Inferring packing fraction and diameter from test insertions

The record of a simulation of N = 108 hard spheres in a periodic cube lacks the sphere diameter σ. The surviving data, made up for this exercise and rounded, are

side of the cube: L = 2.179 nm, standard error s_L = 0.001 nm
fraction of random trial insertions without overlap: p = 1.228 × 10⁻³, standard error s_p = 6 × 10⁻⁶

The packing fraction η = πNσ³/(6L³) is known to lie between 0.30 and 0.40. Find η, σ and their standard errors.

Finite-size relation

Let V = L³, ρ = N/V and β = 1/(kT). Primes on P and f_ex denote density derivatives at fixed T. With the configuration integral Z_N and F_ex(N) = −kT ln(Z_N/V^N), the insertion fraction is p = Z_(N+1)/(V Z_N), so

μ_ex(N) ≡ −kT ln p = F_ex(N+1) − F_ex(N).

Assume that the grand potential of the periodic cell is −PV without finite-size terms, and that the particle number in the grand ensemble is Gaussian to leading order, with variance NkT/P′. The probability of its mean value, exp[β(μN − PV − F)], then equals (2πNkT/P′)^(−1/2). Solving for F and subtracting the ideal-gas result, for which P′ = kT, gives

F_ex(N) = V f_ex(ρ) + (kT/2) ln(kT/P′) + O(1/V),

where f_ex is the bulk excess free-energy density. Adding one particle changes ρ by 1/V. Expansion to order 1/V, with μ_ex(∞) = f_ex′ and P′ = kT + ρf_ex″, yields

μ_ex(N) − μ_ex(∞) = (1/(2N)) [P′ − kT − ρkT P″/P′].

Model equation

Assume the Carnahan–Starling equation of state, βP/ρ = (1 + η + η² − η³)/(1 − η)³. Then

X ≡ βP′ = (1 + 4η + 4η² − 4η³ + η⁴)/(1 − η)⁴.

Integrating dm/dη = (X − 1)/η from m(0) = 0 gives the bulk value

m ≡ βμ_ex(∞) = (8η − 9η² + 3η³)/(1 − η)³.

Since ρ d/dρ = η d/dη at fixed σ, the equation to solve is

M(η) ≡ m + C/(2N) = −ln p, C = X − 1 − (η/X) dX/dη.

Solution

The derivative dM/dη is positive throughout the stated interval, so the root there is unique. With −ln p = 6.702, it is

η = 0.3500.

At this root C/(2N) = 0.053 and βμ_ex(∞) = 6.649. The diameter is

σ = L[6η/(πN)]^(1/3) = 0.4001 nm.

Errors

To first order, differentiating M(η) = −ln p gives δη = −δp/(p dM/dη): a smaller insertion fraction means a larger packing fraction. Hence

s_η = s_p/(p dM/dη) = 1.2 × 10⁻⁴.

The diameter obeys δσ/σ = δL/L + δη/(3η). For independent errors in L and p,

s_σ = σ[(s_L/L)² + (s_η/(3η))²]^(1/2) = 1.9 × 10⁻⁴ nm.

The error in L contributes the larger part.

Omitting C/(2N) would give η = 0.3513, too high by 0.0013, which is more than ten times s_η. The quoted errors cover the data alone; the equation of state and the truncation at order 1/N are premises of the inference.

The packing fraction η is varied near the root, with N = 108 held fixed, to compare M(η) with its bulk part m(η); the horizontal line marks the measured −ln p = 6.702. The bulk curve lies below the full one and therefore meets this line at a larger η, as the two vertical lines show.

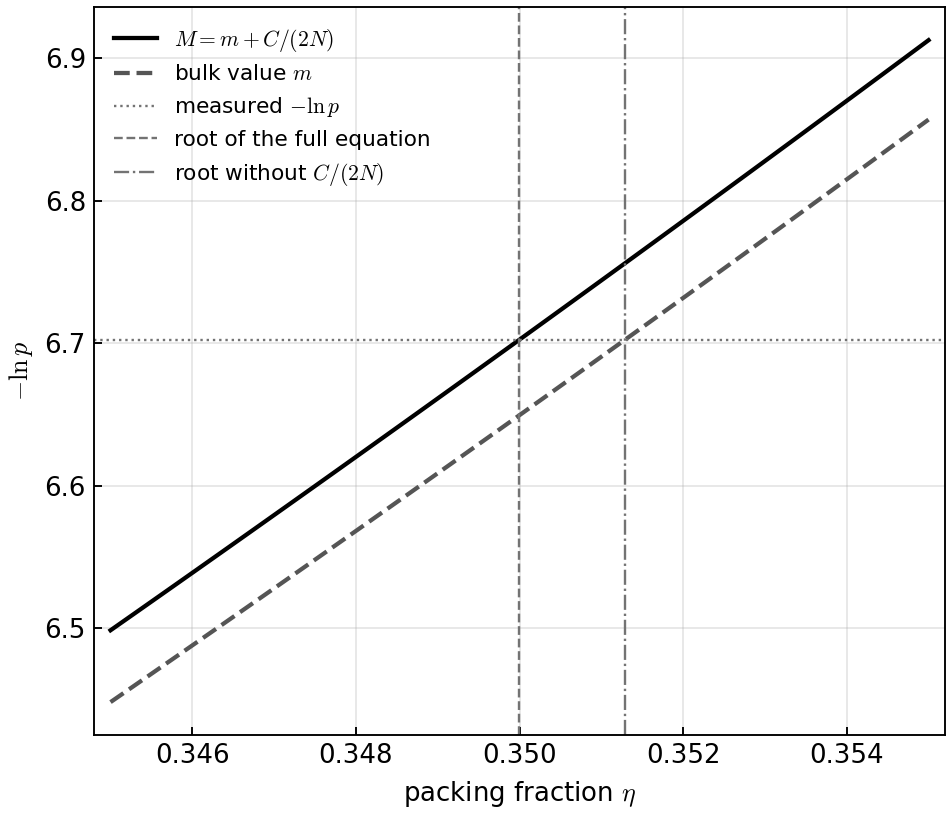

